# Separatrix slope and growth rate of an asymmetric latch

A latch made of two cross-coupled inverters has two logic states and, between them, a metastable equilibrium. Two quantities describe how it leaves that equilibrium. One is the time constant $\tau$ with which a small imbalance grows. The other is the **separatrix**, the curve in the plane of the two node voltages that divides the starting points leading to one logic state from those leading to the other. Both are derived here for a latch whose two sides differ in capacitance and transconductance.

## 1. Premises and conventions

The storage nodes have voltages $V_1$ and $V_2$, and node 2 is the output. Each inverter carries the number of the node it **drives**: inverter 1 senses node 2 and drives node 1, and inverter 2 senses node 1 and drives node 2.

1. From $t=0$ the latch is in its hold phase. The input switch does not conduct, the feedback loop is closed, the supply is constant and there is no noise.
2. The nodes have constant capacitances $C_1>0$ and $C_2>0$ to ground, which include any load. There is no capacitance between the nodes.
3. The inverter currents $I_1$ and $I_2$, counted positive into their nodes, are smooth functions of the instantaneous voltages $V_1$ and $V_2$.
4. Both currents vanish at a point $(V_1^*,V_2^*)$ between the logic levels, the metastable point. Deviations from it are written $v_1=V_1-V_1^*$ and $v_2=V_2-V_2^*$.
5. A trajectory that enters the quadrant $v_1>0>v_2$ and stays there ends in state **L** (output low). One that enters the quadrant $v_1<0<v_2$ and stays there ends in state **H** (output high). The final approach to the supply rails is not modelled.

The set of starting points that end in a given state is the basin of that state. Slopes are quoted as $v_1/v_2$, that is, with $v_1$ on the vertical axis.

## 2. Equations near the metastable point

Kirchhoff's current law at the two nodes gives

$$C_1\frac{dV_1}{dt}=I_1(V_1,V_2),\qquad C_2\frac{dV_2}{dt}=I_2(V_1,V_2). \tag{1}$$

The equilibrium condition $I_1=I_2=0$ contains no capacitance, so a capacitive load does not move the metastable point. At that point define the transconductances and output conductances

$$g_{m1}=-\frac{\partial I_1}{\partial V_2},\quad g_{m2}=-\frac{\partial I_2}{\partial V_1},\quad g_1=-\frac{\partial I_1}{\partial V_1},\quad g_2=-\frac{\partial I_2}{\partial V_2}.$$

We take $g_{m1},g_{m2}>0$, which expresses that each stage inverts, and $g_1,g_2\ge 0$. We also take $g_{m1}g_{m2}>g_1g_2$, which means that the static loop gain exceeds one. Expanding (1) to first order in the deviations gives

$$C_1\frac{dv_1}{dt}=-g_1v_1-g_{m1}v_2,\qquad C_2\frac{dv_2}{dt}=-g_{m2}v_1-g_2v_2. \tag{2}$$

Sections 3 to 5 use this linear model with $g_1=g_2=0$. Section 6 restores the output conductances, and Section 7 treats nonlinear currents. With the rates $b_1=g_{m1}/C_1$ and $b_2=g_{m2}/C_2$, the model without output conductance is

$$\frac{dv_1}{dt}=-b_1v_2,\qquad \frac{dv_2}{dt}=-b_2v_1. \tag{3}$$

## 3. The growth rate

Differentiate each equation of (3) and substitute the other. Both voltages then obey the same second-order equation:

$$\frac{d^2v_j}{dt^2}=b_1b_2\,v_j,\qquad j=1,2. \tag{4}$$

A trial solution $e^{\lambda t}$ requires $\lambda^2=b_1b_2$. The two roots are $\lambda=\pm1/\tau$, with

$$\boxed{\;\tau=\frac{1}{\sqrt{b_1b_2}}=\sqrt{\frac{C_1C_2}{g_{m1}g_{m2}}}\;} \tag{5}$$

One mode grows and one decays, so the metastable point is a saddle. The growth rate $1/\tau$ is common to both nodes, however different their capacitances are. The time constant is the geometric mean of the two stage time constants $C_1/g_{m1}$ and $C_2/g_{m2}$.

## 4. The separatrix

To find which state a starting point leads to, we look for a combination $v_1-\kappa v_2$ that evolves by itself. From (3), for $\kappa\neq0$,

$$\frac{d}{dt}(v_1-\kappa v_2)=-b_1v_2+\kappa b_2v_1=\kappa b_2\left(v_1-\frac{b_1}{\kappa b_2}\,v_2\right).$$

The bracket reproduces the original combination if $b_1/(\kappa b_2)=\kappa$, that is, if $\kappa=\pm k$ with

$$k=\sqrt{\frac{b_1}{b_2}},\qquad kb_2=\frac{b_1}{k}=\frac1\tau. \tag{6}$$

The two choices of sign define the mode amplitudes

$$u=v_1-kv_2,\qquad w=v_1+kv_2,$$

which obey $du/dt=u/\tau$ and $dw/dt=-w/\tau$. Let $v_{10}$ and $v_{20}$ be the deviations at $t=0$, and $u_0$ and $w_0$ the corresponding amplitudes. Solving for the node voltages gives

$$v_1=\frac{w_0e^{-t/\tau}+u_0e^{t/\tau}}{2},\qquad v_2=\frac{w_0e^{-t/\tau}-u_0e^{t/\tau}}{2k}. \tag{7}$$

Collecting the terms in $v_{10}$ and $v_{20}$ gives the equivalent form

$$v_1=v_{10}\cosh\frac t\tau-kv_{20}\sinh\frac t\tau,\qquad v_2=v_{20}\cosh\frac t\tau-\frac{v_{10}}{k}\sinh\frac t\tau. \tag{8}$$

The terms in $w_0$ in (7) die away, so the sign of $u_0$ decides the outcome:

- If $u_0>0$, then $v_1$ becomes positive and $v_2$ negative, and they stay so. The latch ends in state L.
- If $u_0<0$, the signs are reversed and the latch ends in state H.
- If $u_0=0$, both voltages decay as $e^{-t/\tau}$ and the latch approaches the metastable point.

The two basins of the linear model are therefore divided by the line $u=0$ through the metastable point:

$$\boxed{\;\frac{v_1}{v_2}=k=\sqrt{\frac{g_{m1}C_2}{g_{m2}C_1}}\;} \tag{9}$$

Trajectories that start off this line approach the line $w=0$, on which $v_1/v_2=-k$. During regeneration the swing of node 1 thus tends to $k$ times that of node 2.

Equation (8) also shows how the decision is made when both nodes start above their metastable levels. Both voltages fall at first. Node 1 reaches $v_1=0$ at the time given by

$$\tanh\frac t\tau=\frac{v_{10}}{kv_{20}}, \tag{10}$$

which has a solution if $v_{10}<kv_{20}$. At that instant the current into node 2 reverses, and node 2 rises toward state H. If instead $v_{10}>kv_{20}$, node 2 reaches zero first and the latch goes to state L.

### Offset and charge sensitivity

The separatrix is the diagonal $v_1=v_2$ if $k=1$, which requires $g_{m1}/C_1=g_{m2}/C_2$. For other values of $k$, write the starting point in terms of its common-mode part $v_c=(v_{10}+v_{20})/2$ and its difference $v_\Delta=v_{10}-v_{20}$. Then $u_0=(1-k)v_c+(1+k)v_\Delta/2$, and this vanishes at

$$v_\Delta=2\,\frac{k-1}{k+1}\,v_c. \tag{11}$$

A latch with $k\neq1$ therefore converts a common-mode displacement into an offset of its decision threshold.

Charges $Q_1$ and $Q_2$ placed instantaneously on the nodes change $u$ by $Q_1/C_1-kQ_2/C_2$. Their effects on the growing mode cancel when

$$\frac{Q_1}{Q_2}=k\,\frac{C_1}{C_2}=\sqrt{\frac{g_{m1}C_1}{g_{m2}C_2}}. \tag{12}$$

The capacitance ratio enters (12) the other way up from (9), so a balance of charges differs from a balance of voltages.

## 5. Decision time and undecided window

Call the latch decided once the output deviation $|v_2|$ reaches a level $V_d$. We assume that $|v_{20}|<V_d$ and that (3) holds over the whole swing. By (4), $v_2$ and its second derivative have the same sign, so $|v_2|$ cannot turn back after it has risen to $V_d$.

Let $s=\pm1$ be the sign of $u_0$, and let $x=e^{t/\tau}$. The output is heading for $v_2=-sV_d$. Inserting this value in (7) and multiplying by $-2ksx$ gives

$$|u_0|\,x^2-2kV_d\,x-s\,w_0=0.$$

At $x=1$ the left side equals $-2k(V_d+sv_{20})$, which is negative. The larger root is therefore the one that lies at positive time, and the decision time is

$$t_d=\tau\ln\frac{kV_d+\sqrt{k^2V_d^2+u_0w_0}}{|u_0|}. \tag{13}$$

For $|u_0w_0|\ll k^2V_d^2$ this reduces to $t_d\approx\tau\ln(2kV_d/|u_0|)$. In that limit, starting ten times closer to the separatrix adds $\tau\ln10$ to the decision time.

Now fix $v_{20}$ and a waiting time $t$, and ask which values of $v_{10}$ leave the latch undecided. By (8), $v_2(t)$ is linear in $v_{10}$ with slope $-\sinh(t/\tau)/k$. The condition $|v_2(t)|<V_d$ thus selects an interval centred on $kv_{20}\coth(t/\tau)$, of width

$$\Delta V(t)=\frac{2kV_d}{\sinh(t/\tau)}. \tag{14}$$

For $t\gg\tau$ the centre tends to the separatrix value $kv_{20}$, and the width approaches $4kV_d\,e^{-t/\tau}$. If $v_{10}$ is random, with a constant probability density $\rho$ across this window, the probability of being undecided at time $t$ is $\rho\,\Delta V(t)$. The slope $k$ enters this probability as a prefactor, whereas $\tau$ enters its exponent.

## 6. The effect of output conductance

Return to (2) and define $a_1=g_1/C_1$ and $a_2=g_2/C_2$. A mode proportional to $e^{\lambda t}$ must satisfy

$$(\lambda+a_1)v_1=-b_1v_2,\qquad(\lambda+a_2)v_2=-b_2v_1. \tag{15}$$

A nonzero solution exists if $(\lambda+a_1)(\lambda+a_2)=1/\tau^2$, where $\tau$ and $k$ keep the meanings (5) and (6). Introduce the dimensionless numbers $\varepsilon$ and $\theta$ by

$$\varepsilon=\frac{(a_1+a_2)\tau}{2},\qquad\sinh\theta=\frac{(a_1-a_2)\tau}{2}.$$

Then $a_1\tau=\varepsilon+\sinh\theta$ and $a_2\tau=\varepsilon-\sinh\theta$. The condition becomes $(\lambda\tau+\varepsilon)^2=1+\sinh^2\theta$, with roots

$$\lambda_\pm=\frac{\pm\cosh\theta-\varepsilon}{\tau}. \tag{16}$$

Their product is $(g_1g_2-g_{m1}g_{m2})/(C_1C_2)$, which is negative by the loop-gain premise. The equilibrium is still a saddle, and its growth time constant is $\tau_g=1/\lambda_+$.

For the decaying mode, $(\lambda_-+a_1)\tau=\sinh\theta-\cosh\theta=-e^{-\theta}$. The first equation of (15), with $b_1\tau=k$, then gives the slope

$$k_g=\frac{v_1}{v_2}=k\,e^{\theta}. \tag{17}$$

For the growing mode the same step gives $v_1/v_2=-ke^{-\theta}$. This direction lies in the two quadrants of premise 5, so the argument of Section 4 carries over and (17) is the separatrix. If $g_1/C_1=g_2/C_2$, then $\theta=0$ and the output conductances leave the slope unchanged.

Since $a_1$ and $a_2$ are not negative, $|\theta|\le|\sinh\theta|\le\varepsilon$. Also $1\le\cosh\theta\le1+|\sinh\theta|$. Applying these inequalities to (16) and (17) gives

$$1-\varepsilon\le\frac{\tau}{\tau_g}\le1,\qquad\left|\ln\frac{k_g}{k}\right|\le\varepsilon. \tag{18}$$

Output conductance cannot speed up regeneration, and the single number $\varepsilon$ bounds the errors of both (5) and (9). Using (6), it can be written as

$$\varepsilon=\frac12\left(k\,\frac{g_1}{g_{m1}}+\frac1k\,\frac{g_2}{g_{m2}}\right). \tag{19}$$

Equations (5) and (9) thus give the time constant and the slope with small relative errors when $\varepsilon\ll1$. For a latch with $k>1$, this asks that the voltage gain $g_{m1}/g_1$ of inverter 1 be large compared with $k$.

## 7. Nonlinear currents: the line as a tangent

Keep the output conductances at zero, but let the currents be $I_1=-f_1(v_2)$ and $I_2=-f_2(v_1)$. Each $f_j$ is smooth and strictly increasing for all arguments, with $f_j(0)=0$ and $f_j'(0)=g_{mj}$. The integrals

$$F_j(v)=\int_0^vf_j(v')\,dv'$$

are then positive for $v\ne0$ and grow without bound with $|v|$. Define new coordinates

$$\psi_1=\operatorname{sgn}(v_1)\sqrt{2C_1F_2(v_1)},\qquad\psi_2=\operatorname{sgn}(v_2)\sqrt{2C_2F_1(v_2)}.$$

Each is an increasing function of its own node voltage and has the sign of that voltage. Differentiating $\psi_1^2$ and $\psi_2^2$ and using (1) gives

$$\psi_1\frac{d\psi_1}{dt}=\psi_2\frac{d\psi_2}{dt}=-f_1(v_2)f_2(v_1).$$

It follows that

$$\frac{d\psi_1}{dt}=-\Gamma\psi_2,\qquad\frac{d\psi_2}{dt}=-\Gamma\psi_1,\qquad\Gamma=\frac{f_2(v_1)}{\psi_1}\,\frac{f_1(v_2)}{\psi_2}. \tag{20}$$

For small deviations $F_j\approx g_{mj}v^2/2$, so that $\psi_1\approx\sqrt{g_{m2}C_1}\,v_1$ and $\psi_2\approx\sqrt{g_{m1}C_2}\,v_2$. The two factors of $\Gamma$ therefore have the positive limits $\sqrt{g_{m2}/C_1}$ and $\sqrt{g_{m1}/C_2}$ at zero voltage. Hence $\Gamma$ is continuous and positive everywhere, and it equals $1/\tau$ at the metastable point.

By (20), the difference $U=\psi_1-\psi_2$ and the sum $W=\psi_1+\psi_2$ obey

$$\frac{dU}{dt}=\Gamma U,\qquad\frac{dW}{dt}=-\Gamma W.$$

So $U$ keeps its sign and $|W|$ cannot increase. In any bounded region $\Gamma$ has a positive lower bound. If $U=0$, the trajectory stays bounded, $W$ decays to zero and the latch approaches the metastable point. If $U\ne0$, then $|U|$ grows until it exceeds $|W|$, after which $\psi_1=(W+U)/2$ and $\psi_2=(W-U)/2$ have opposite signs. The outcome is L for $U>0$ and H for $U<0$.

The separatrix of the nonlinear model is therefore the curve $U=0$:

$$C_1F_2(v_1)=C_2F_1(v_2),\qquad\operatorname{sgn}v_1=\operatorname{sgn}v_2. \tag{21}$$

Near the origin this reads $\sqrt{g_{m2}C_1}\,v_1=\sqrt{g_{m1}C_2}\,v_2$. The line (9) is thus the **tangent** to the separatrix at the metastable point.

For two identical inverters with the saturating characteristic $f(v)=g_mV_s\tanh(v/V_s)$, where $V_s$ is a voltage scale, the integral is $F=g_mV_s^2\ln\cosh(v/V_s)$. Equation (21) becomes

$$\cosh\frac{v_1}{V_s}=\left(\cosh\frac{v_2}{V_s}\right)^{C_2/C_1}. \tag{22}$$

Taking logarithms, and using $\ln\cosh y=y^2/2-y^4/12+\dots$ and $k^2=C_2/C_1$, gives

$$v_1=kv_2\left[1+\frac{k^2-1}{12}\,\frac{v_2^2}{V_s^2}+\dots\right].$$

With these inverters the separatrix is straight for equal capacitances and curved for unequal ones.

## 8. Numerical illustration: a slave latch loaded on one node

Consider the slave latch of a flip-flop just after it enters its hold phase. Its inverters are identical, with transconductance $g_m$ and a common metastable voltage. Each node has its own capacitance $C_0$, and an output load $C_L$ hangs on node 2. With $C_1=C_0$ and $C_2=C_0+C_L$, equations (5) and (9) give

$$k=\sqrt{1+\frac{C_L}{C_0}},\qquad\tau=k\,\frac{C_0}{g_m}. \tag{23}$$

The load raises the slope and the time constant by the same factor. By (9), a voltage deviation on the loaded node counts $k$ times as much as one on the unloaded node. By (12), a charge on the loaded node counts $1/k$ times as much as one on the unloaded node.

The assumed model parameters are $g_m$ = 0.1 mA/V, $C_0$ = 1 fF and $C_L$ = 4 fF, and all results below belong to this model. Let the hold phase begin at $v_{10}$ = 15 mV and $v_{20}$ = 10 mV. Take a decision level $V_d$ = 50 mV and a waiting time of 200 ps. The linear model (3) gives the following values with and without the load.

| Quantity | Without load | With load |
|---|---|---|
| Separatrix slope $k$ | 1 | 2.24 |
| Time constant $\tau$ (ps) | 10 | 22.4 |
| Growth rate $1/\tau$ (1/ns) | 100 | 44.7 |
| Threshold $kv_{20}$ for $v_{10}$ (mV) | 10 | 22.4 |
| Growing amplitude $u_0$ (mV) | 5 | −7.36 |
| Final state | L | H |
| Decision time $t_d$ from (13) (ps) | 30.1 | 76.2 |
| Window $\Delta V$ from (14) (V) | 4.12 × 10⁻¹⁰ | 5.84 × 10⁻⁵ |

**Outcome.** The same starting voltages lead to opposite logic states. Node 1 starts above node 2, which suffices for state L in the symmetric latch. In the loaded latch, (11) requires a difference of 9.55 mV at this common-mode level, and the actual difference is 5 mV. By (10), node 1 crosses its metastable level after 18.2 ps, and from then on it drives the output high.

**Waiting time.** The load multiplies $\tau$ by 2.24, but at the chosen waiting time it widens the undecided window by a factor of 1.42 × 10⁵. To recover the window of the unloaded latch, (14) requires a wait of 465 ps. An equal dummy load on node 1 would restore $k=1$, and by (5) it would raise $\tau$ further, to 50 ps.

**Output conductance.** Give each inverter of the loaded latch an assumed output conductance of 0.01 mA/V. Equation (19) gives $\varepsilon$ = 0.134, and $\theta$ = 0.0893. By (16) and (17), the time constant becomes 25.7 ps and the slope 2.44, both within the bounds (18). The threshold for $v_{10}$ moves to 24.4 mV, so the outcome is still H.

**Curvature.** Set the output conductances back to zero and use the saturating characteristic with an assumed $V_s$ = 200 mV. At $v_2$ = 50 mV, the separatrix (22) lies at $v_1$ = 114 mV, which is 2.1 % above the tangent. At the starting value $v_{20}$ = 10 mV it lies at 22.38 mV, against 22.36 mV on the tangent. The starting value $v_{10}$ = 15 mV is below both, so the loaded slave latch ends in state H in the nonlinear model as well.

The load swings the separatrix past the starting point, which lies above the diagonal of the unloaded latch, in the basin of L, but below all three separatrices of the loaded latch, in the basin of H. These are drawn in the plane of the two deviations for $C_0$ = 1 fF, $C_L$ = 4 fF and $g_m$ = 0.1 mA/V: for the linear model, with an output conductance of 0.01 mA/V, and with saturation at $V_s$ = 200 mV. Over the range shown, both refinements move the boundary far less than the load does.

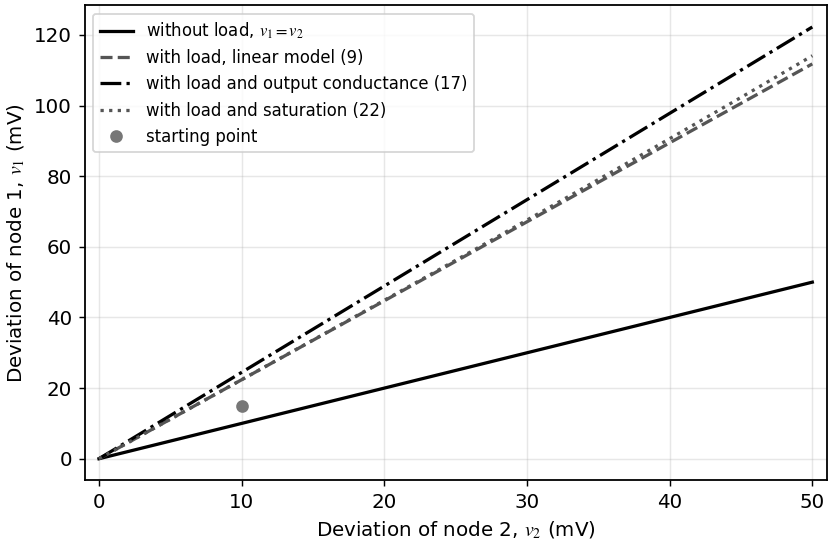

